\textbf{Student.} If I change the gate or the doping of a silicon MOSFET, how do I predict what happens to the scatter of its boron count?

\textbf{Lecturer.} Use cumulants. Let $X$ be a real random variable with moments $m_n=\langle X^n\rangle$, and let $\langle e^{tX}\rangle$ be finite for real $t$ near zero. Near $k=0$, with $\ln G(0)=0$, define the cumulants $\kappa_n$ by
\begin{equation}
G(k)=\langle e^{ikX}\rangle=\sum_{n=0}^{\infty}\frac{(ik)^n}{n!}m_n,\qquad
\ln G(k)=\sum_{n=1}^{\infty}\frac{(ik)^n}{n!}\kappa_n .
\end{equation}
Expanding the logarithm in powers of $G-1$ and comparing powers of $ik$ gives
\begin{equation}\label{eq:moments}
\begin{aligned}
\kappa_1&=m_1,\qquad \kappa_2=m_2-m_1^2,\\
\kappa_3&=m_3-3m_1m_2+2m_1^3,\\
\kappa_4&=m_4-4m_1m_3-3m_2^2+12m_1^2m_2-6m_1^4 .
\end{aligned}
\end{equation}

\textbf{Student.} Why trade moments for these longer expressions?

\textbf{Lecturer.} For independent $X$ and $Y$ the average factorises, $G_{X+Y}=G_XG_Y$, so the logarithms add. Multiplying $X$ by a constant $b$ replaces $k$ by $bk$. Hence
\begin{equation}\label{eq:rules}
\kappa_n(X+Y)=\kappa_n(X)+\kappa_n(Y),\qquad \kappa_n(bX)=b^n\kappa_n(X).
\end{equation}
A Gaussian of mean $\mu$ and variance $\sigma^2$ has $\ln G=ik\mu-k^2\sigma^2/2$, so its cumulants vanish for $n>2$. We describe the size of the scatter by the relative spread $r$, and the departure from a Gaussian by the skewness $S$ and the excess kurtosis $E$:
\begin{equation}
r=\frac{\sqrt{\kappa_2}}{\kappa_1},\qquad S=\frac{\kappa_3}{\kappa_2^{3/2}},\qquad E=\frac{\kappa_4}{\kappa_2^2}.
\end{equation}

\textbf{Student.} You still need a distribution for the dopants.

\textbf{Lecturer.} Assume that each of $M$ atoms lands in a counting box independently, with probability $p$. One atom has $G=1+pz$, where $z=e^{ik}-1$. Additivity gives
\begin{equation}\label{eq:poisson}
\ln G=M\ln(1+pz)\;\longrightarrow\;\lambda z
\end{equation}
as $M\to\infty$ at fixed $\lambda=Mp$. This is the Poisson law. Since $z=\sum_{n\ge1}(ik)^n/n!$, all its cumulants equal the mean $\lambda$, so $r=S=\lambda^{-1/2}$ and $E=1/\lambda$. For two disjoint boxes the same limit gives $\lambda_1z_1+\lambda_2z_2$, so their counts are independent.

\textbf{Student.} And what is the box?

\textbf{Lecturer.} The gate area, of length $L=20$ nm and width $W=20$ nm, times the depletion depth $w$. Take a one-dimensional depletion model with fully ionised dopants, and let $N$ be the uniform net acceptor concentration averaged over devices, so that all devices share one $w$. For band bending $\phi$ and elementary charge $q$, Poisson's equation gives $\phi=qNw^2/(2\varepsilon\varepsilon_0)$. With boron as the sole dopant,
\begin{equation}\label{eq:box}
w=\sqrt{\frac{2\varepsilon\varepsilon_0\phi}{qN}},\qquad \lambda=NLWw .
\end{equation}
For silicon use the compiled value $\varepsilon=11.7$ (Ioffe Institute). Assume a concentration $N_0$ of 5 × 10¹⁸ cm$^{-3}$ and $\phi=1$ V, with $\phi$ held fixed throughout. This model has $w=16.1$ nm, $\lambda_0=32.2$ and $r=17.6\,\%$. Each change starts from this reference.

\medskip
\textbf{Student.} First I double the gate width. Shouldn't the standard deviation double with the mean?

\textbf{Lecturer.} That would hold for $2X$, one half copied onto the other. The halves are independent, so an excess in one can offset a deficit in the other, and $r$ should fall. By Eq.~\eqref{eq:rules} every cumulant doubles. Thus $r$ and $S$ are multiplied by $2^{-1/2}$, a fall of $29.3\,\%$, and $E$ is halved.

\textbf{Student.} Wouldn't central moments add just as well?

\textbf{Lecturer.} The second and third do, because they equal $\kappa_2$ and $\kappa_3$. The fourth is $\kappa_4+3\kappa_2^2=\lambda+3\lambda^2$, and it grows here by a factor of 3.98 instead of 2.

\medskip
\textbf{Student.} Then I double the boron concentration instead. Is that the same gain?

\textbf{Lecturer.} Expect a smaller one, because denser charge supports the same band bending in a thinner layer. Equation~\eqref{eq:box} gives $w\propto N^{-1/2}$ and $\lambda\propto N^{1/2}$. The depth shrinks to 11.4 nm and the mean rises to 45.5. The factor on $r$ is $2^{-1/4}$, a fall of $15.9\,\%$, while the standard deviation itself rises by $18.9\,\%$.

\medskip
\textbf{Student.} I keep the doubled boron and add independently placed donors at concentration $N_0$. The net doping is back at the reference. Isn't the scatter of the net count back too?

\textbf{Lecturer.} A donor fluctuation changes the net count as much as a boron fluctuation does, so the variance must rise. The depth returns to its reference value, and the boron and donor counts $X_B$ and $X_D$ have means $2\lambda_0$ and $\lambda_0$. Equation~\eqref{eq:rules} with $b=-1$ gives
\begin{equation}
\kappa_n(X_B-X_D)=2\lambda_0+(-1)^n\lambda_0 .
\end{equation}
Odd cumulants keep their reference values and even ones triple. So $r$ grows by the factor $\sqrt3$, or $73.2\,\%$, while $S$ is divided by $3^{3/2}$ and $E$ by 3. The distribution is wider, yet closer to a Gaussian on both measures.

\medskip
\textbf{Student.} Can I reduce the scatter without changing the mean?

\textbf{Lecturer.} Limit the supply. Assume $M=40$ boron atoms per device, with $p=\lambda_0/M=0.804$. At $p=1$ the count would be certain, so expect a smaller variance. The count is now $M$ minus a minority of misses, and that minus sign should reverse the skewness. For one atom every moment $m_n$ with $n\ge1$ equals $p$. Inserting this in Eq.~\eqref{eq:moments} and adding $M$ copies gives
\begin{equation}
\begin{aligned}
\kappa_2&=\lambda_0(1-p),\qquad \kappa_3=\lambda_0(1-p)(1-2p),\\
\kappa_4&=\lambda_0(1-p)(1-6p+6p^2).
\end{aligned}
\end{equation}
The factor on $r$ is $\sqrt{1-p}$, a fall of $55.7\,\%$. Because $p>1/2$, the skewness turns negative: $S=-0.242$.

\medskip
\textbf{Student.} All of this leans on independence. What if the dose varies from device to device and moves all its atoms' chances together?

\textbf{Lecturer.} Assume that a device has a Poisson count of mean $\lambda_0+a$ or $\lambda_0-a$, with equal probability, where $a=\lambda_0\delta$ and $\delta=0.1$. A second source of scatter should raise $r$. A variable taking the values $\pm a$ has $\kappa_4=-2a^4$ by Eq.~\eqref{eq:moments}, so a large enough $\delta$ should also make $E$ negative. Here we must average the two characteristic functions from Eq.~\eqref{eq:poisson} before taking the logarithm:
\begin{equation}
\ln G=\lambda_0z+\ln\cosh(az)=\lambda_0z+\frac{a^2z^2}{2}-\frac{a^4z^4}{12}+\dots
\end{equation}
With $z^2=(ik)^2+(ik)^3+\frac{7}{12}(ik)^4+\dots$ and $z^4=(ik)^4+\dots$, this yields
\begin{equation}
\kappa_2=\lambda_0+a^2,\qquad \kappa_3=\lambda_0+3a^2,\qquad \kappa_4=\lambda_0+7a^2-2a^4 .
\end{equation}
The mean is unchanged and $r$ rises by $15.0\,\%$. Solving $\kappa_4=0$ for $a^2$ shows that $E$ is negative when
\begin{equation}
\delta>\delta_c=\frac{\sqrt{7+\sqrt{49+8\lambda_0}}}{2\lambda_0}.
\end{equation}
Here $\delta_c=0.0769$, which our $\delta$ exceeds.

\textbf{Student.} Can't a wider gate average that away as well?

\textbf{Lecturer.} No, because its two halves share the dose and have covariance $a^2$. Doubling the width doubles both $\lambda_0$ and $a$, so the variance becomes $2\lambda_0+4a^2$, which exceeds the sum for independent halves by $2a^2$. For a gate of mean count $\lambda$, $r^2=1/\lambda+\delta^2$, so $r$ tends to $\delta$ as the gate widens.

Only the curve for a varying dose levels off, at $\delta=10\,\%$, when we plot $r$ against $W$ with $L=20$ nm and $\phi=1$ V fixed. The reference, doubled-boron and compensated cases all keep falling as $W^{-1/2}$, parallel lines on these logarithmic axes. The bend lies near $\lambda=1/\delta^2$, or $W=62$ nm, beyond which the dose contributes more to the variance than the random placement of the atoms does.

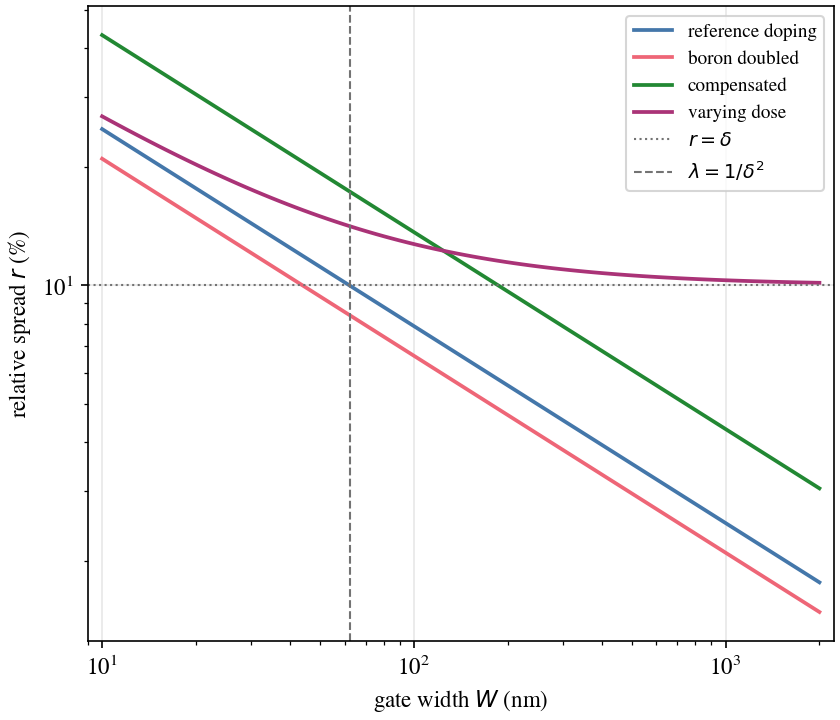

\textbf{Student.} How do the five changes compare?

\textbf{Lecturer.} The model gives these values, with the net count in the compensated case:

\begin{center}
\begin{tabular}{lrrrrrrr}
\hline
Case & $\kappa_1$ & $\kappa_2$ & $\kappa_3$ & $\kappa_4$ & $r$ (\%) & $S$ & $E$\\
\hline
Reference & $32.2$ & $32.2$ & $32.2$ & $32.2$ & $17.6$ & $0.176$ & $0.031$\\
Width doubled & $64.3$ & $64.3$ & $64.3$ & $64.3$ & $12.5$ & $0.125$ & $0.016$\\
Boron doubled & $45.5$ & $45.5$ & $45.5$ & $45.5$ & $14.8$ & $0.148$ & $0.022$\\
Compensated & $32.2$ & $96.5$ & $32.2$ & $96.5$ & $30.5$ & $0.034$ & $0.010$\\
Limited supply & $32.2$ & $6.3$ & $-3.8$ & $0.3$ & $7.8$ & $-0.242$ & $0.009$\\
Varying dose & $32.2$ & $42.5$ & $63.2$ & $-109.5$ & $20.3$ & $0.228$ & $-0.061$\\
\hline
\end{tabular}
\end{center}

The last three changes all keep the reference mean. Among the five, the limited supply gives the smallest relative spread and compensation the largest.